**Finite substrate oxidation beneath a growing film**

Oxygen species from a plasma pulse can cross a thin film and oxidize the substrate below. Each cycle thickens the film, so each pulse delivers less oxygen to the interface than the one before. The problems below sum these contributions for Al₂O₃ grown on Ge.

**Model and conventions.** Depth z runs from the film surface, z = 0, to the interface with the substrate, z = d. During a plasma pulse of duration t_p, the concentration of mobile O species just inside the film surface is held at c₀. The species diffuse with diffusivity D and are lost in the film by a first-order process of rate constant D/λ², which defines the decay length λ. At the interface they react at the rate k c(d) per unit area, where k has the unit of a velocity. Each reacting species adds one O atom to the substrate oxide, whose O density is N_O. The oxide's own diffusion barrier is neglected. Growth per cycle g is constant, and the nth pulse acts through a film of fixed thickness ng. Interface oxidation between pulses is neglected. The parameters D, λ, k and c₀ are the same in all cycles.

**Problem 1. Flux through a film of fixed thickness**

Find the steady flux J(d) into the substrate. Show how fast a disturbance of the steady profile decays, and find how a lossless oxide layer would alter the interface rate.

**Solution.** The steady concentration obeys

D c″ = (D/λ²) c, with c(0) = c₀ and −D c′(d) = k c(d).

Write the general solution as

c(z) = P cosh[(d − z)/λ] + Q sinh[(d − z)/λ].

At the interface c(d) = P and −D c′(d) = DQ/λ. The reaction condition therefore gives Q = bP, with

b = kλ/D.

The surface condition fixes P = c₀/[cosh(d/λ) + b sinh(d/λ)]. Since J = kP,

J(d) = k c₀ / [cosh(d/λ) + b sinh(d/λ)].

Now let v(z,t) be the deviation from the steady profile. It obeys ∂v/∂t = D v″ − (D/λ²)v, with v(0) = 0 and −D v′(d) = k v(d). Multiplication by v and integration over the film give

(1/2) d/dt ∫v² dz = −D ∫(v′)² dz − k v(d)² − (D/λ²) ∫v² dz.

The first two terms on the right are not positive. Hence the root-mean-square deviation decays at least as fast as exp(−Dt/λ²). The steady flux is used for the whole pulse under the premise t_p ≫ λ²/D.

Suppose next that a lossless oxide of thickness x and diffusivity D_ox lies between film and substrate, with equal concentrations on the two sides of the film–oxide boundary. Let c_i be the concentration at that boundary and c_s the one at the substrate. Steady flux requires D_ox(c_i − c_s)/x = k c_s, so

J = k c_i / (1 + kx/D_ox).

The barrier replaces k by a smaller effective constant. Its neglect is the premise kx/D_ox ≪ 1. Because k/[cosh(d/λ) + (kλ/D) sinh(d/λ)] increases with k, neglecting this barrier gives an upper bound to the steady flux.

**Problem 2. From one pulse to many cycles**

Express the oxide thickness after N cycles as a sum, bound it by an integral, and show that it stays finite as N → ∞.

**Solution.** One pulse supplies J t_p oxygen atoms per unit area and adds the thickness J t_p/N_O. Define

X₁ = k c₀ t_p/N_O, ε = g/λ, f(u) = 1/(cosh u + b sinh u).

Here X₁ is the oxide that one pulse would add if the interface concentration were c₀. After N cycles

X_N = X₁ Σ f(nε), with n from 1 to N.

For b ≥ 0 the denominator of f increases with u, so f decreases from f(0) = 1. Each term εf(nε) is then smaller than the integral of f over the interval of length ε to its left, and larger than the integral over the interval to its right. Let

I_N = ∫ f(u) du, from 0 to Nε.

The left-hand intervals give εΣf(nε) < I_N. The right-hand intervals cover ε to (N + 1)ε. Their integral exceeds I_N − ε, because the omitted first interval contributes less than ε and the added last one is positive. Therefore

(X₁/ε) I_N − X₁ < X_N < (X₁/ε) I_N.

Moreover f(u) ≤ 1/cosh u ≤ 2e^(−u), so the integral converges as N → ∞. With

F(b) = ∫ f(u) du, from 0 to ∞,

the total oxide thickness lies between (X₁/ε)F − X₁ and (X₁/ε)F. The relative difference of these bounds is ε/F, which vanishes as ε → 0 at fixed b. In this limit of many thin cycles

X = [k c₀ t_p λ/(g N_O)] F(b).

**Problem 3. The integral in closed form**

Evaluate F(b), and also the part G(U) of the integral that lies beyond u = U.

**Solution.** Put y = e^(−u). Then du = −dy/y and

cosh u + b sinh u = [(1 + b)/y + (1 − b)y]/2.

The remaining part of the integral becomes

G(U) = ∫ 2 dy/[(1 + b) + (1 − b)y²], from 0 to e^(−U).

There are three cases.

• For 0 ≤ b < 1, set r = √[(1 − b)/(1 + b)]. Then G(U) = 2 arctan(r e^(−U))/√(1 − b²).

• For b = 1, the integrand is 1 and G(U) = e^(−U).

• For b > 1, set s = √[(b − 1)/(b + 1)]. Then G(U) = 2 artanh(s e^(−U))/√(b² − 1).

The full integral is F = G(0). If b = cos θ with 0 < θ ≤ π/2, then tan(θ/2) = r, so 2 arctan r = arccos b. If b = cosh η with η > 0, then tanh(η/2) = s, so 2 artanh s = arccosh b. Hence

F(b) = arccos(b)/√(1 − b²) for 0 ≤ b < 1,

F(1) = 1,

F(b) = arccosh(b)/√(b² − 1) for b > 1.

The two outer forms are θ/sin θ and η/sinh η. Both tend to 1 as b → 1, so F is continuous there.

After a film thickness d = Uλ, the thin-cycle oxide thickness is

X(d) = [k c₀ t_p λ/(g N_O)] [F(b) − G(d/λ)].

**Problem 4. Slow and fast interface reactions**

Find the limits of X for small and large b. Then find the local exponent m = d ln X/d ln k at fixed D, λ, c₀, t_p, g and N_O.

**Solution.** As b → 0, F → π/2 and

X → π k c₀ t_p λ/(2 g N_O).

The oxide thickness is then proportional to the interface rate constant.

For large b, arccosh b = ln[b + √(b² − 1)] approaches ln(2b), while √(b² − 1) approaches b. Using kλ/b = D, the leading form is

X ≃ [D c₀ t_p/(g N_O)] ln(2kλ/D).

The dependence on k has become logarithmic: a faster reaction also depletes the concentration at the interface.

For the exponent, differentiate either outer form of F:

(b² − 1) dF/db + bF = 1.

Since X is proportional to bF at fixed D, m = 1 + (b/F) dF/db. Substitution gives

m = (b/F − 1)/(b² − 1), b ≠ 1.

At b = 1, differentiation under the integral gives dF/db = −∫ sinh u e^(−2u) du from 0 to ∞, which equals −1/3. Thus m = 2/3 there. The formula gives m → 1 for b → 0 and m ≃ 1/ln(2b) for large b, in agreement with the two limits.

**Problem 5. Ge beneath plasma-grown Al₂O₃**

A model Al₂O₃ film grows on Ge by 0.1 nm per cycle for 100 cycles, with a plasma pulse of 5 s in each. The assumed film parameters are D = 10⁻¹² cm²/s, λ = 2 nm and c₀ = 4 × 10¹⁸ cm⁻³. The assumed interface and oxide parameters are k = 1.5 × 10⁻⁵ cm/s and N_O = 4 × 10²² cm⁻³.

(a) Find the limiting germanium oxide thickness and compare it with the sum over the actual cycles.

(b) Find the film thickness at which 95% of the limiting oxide has formed.

(c) Find the pulse duration that limits the oxide to 0.5 nm.

(d) Find the effect of doubling k.

**Solution.** (a) The relaxation time bound is λ²/D = 0.0400 s, less than one hundredth of the pulse. The steady flux of Problem 1 is therefore used. The reaction parameter is

b = kλ/D = 3,

so the form for b > 1 applies:

F = arccosh(b)/√(b² − 1) = 0.623.

The prefactor is k c₀ t_p λ/(g N_O) = 1.50 nm, and the limiting thickness is

X = 0.935 nm.

The film grown in 100 cycles is 10 nm thick. Subtracting the part G(d/λ) that later cycles would add leaves 0.930 nm in the thin-cycle formula. Direct summation of the pulses gives 0.893 nm. The sum is smaller, and the difference is less than X₁ = 0.0750 nm, as the bounds of Problem 2 require.

(b) Let p be the required fraction. Then G(U) = (1 − p)F, and the closed forms of Problem 3 give

artanh(s e^(−U)) = (1 − p) artanh s,

U = ln{s/tanh[(1 − p) artanh s]}.

With s = 0.707, this yields U = 2.78 and a film thickness Uλ = 5.55 nm.

(c) At fixed c₀ and g, X is proportional to t_p. The required duration is

t_p = (5 s) × (0.5 nm)/X = 2.67 s.

The relaxation time bound is less than one fiftieth of this shorter pulse, so the steady-flux premise is retained.

(d) Doubling k doubles both the prefactor and b. The oxide thickness changes by the factor

2F(2b)/F(b) = 1.34,

which is less than 2. The local exponent at the original value of k is m = 0.477.

The oxide thickness levels off as the film grows, and doubling k raises the plateau by less than a factor of 2. The curves show the thin-cycle X(d) of Problem 3 for k = 1.5 × 10⁻⁵ cm/s and for twice this value, with D = 10⁻¹² cm²/s, λ = 2 nm, c₀ = 4 × 10¹⁸ cm⁻³, N_O = 4 × 10²² cm⁻³, t_p = 5 s and g = 0.1 nm held fixed. At the original k, most of the oxide forms beneath the first few nanometres of film, and the marked thickness of 5.55 nm is where 95% of the limit is reached.

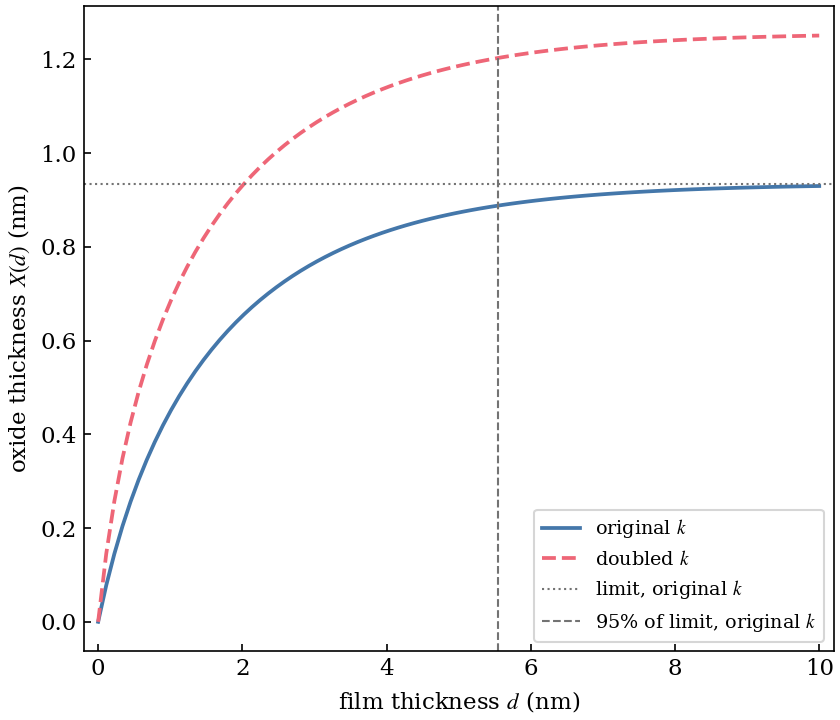

The final result for this model is thus a finite oxide thickness of 0.935 nm in the limit of many thin cycles, set by

X = [k c₀ t_p λ/(g N_O)] arccosh(kλ/D)/√[(kλ/D)² − 1].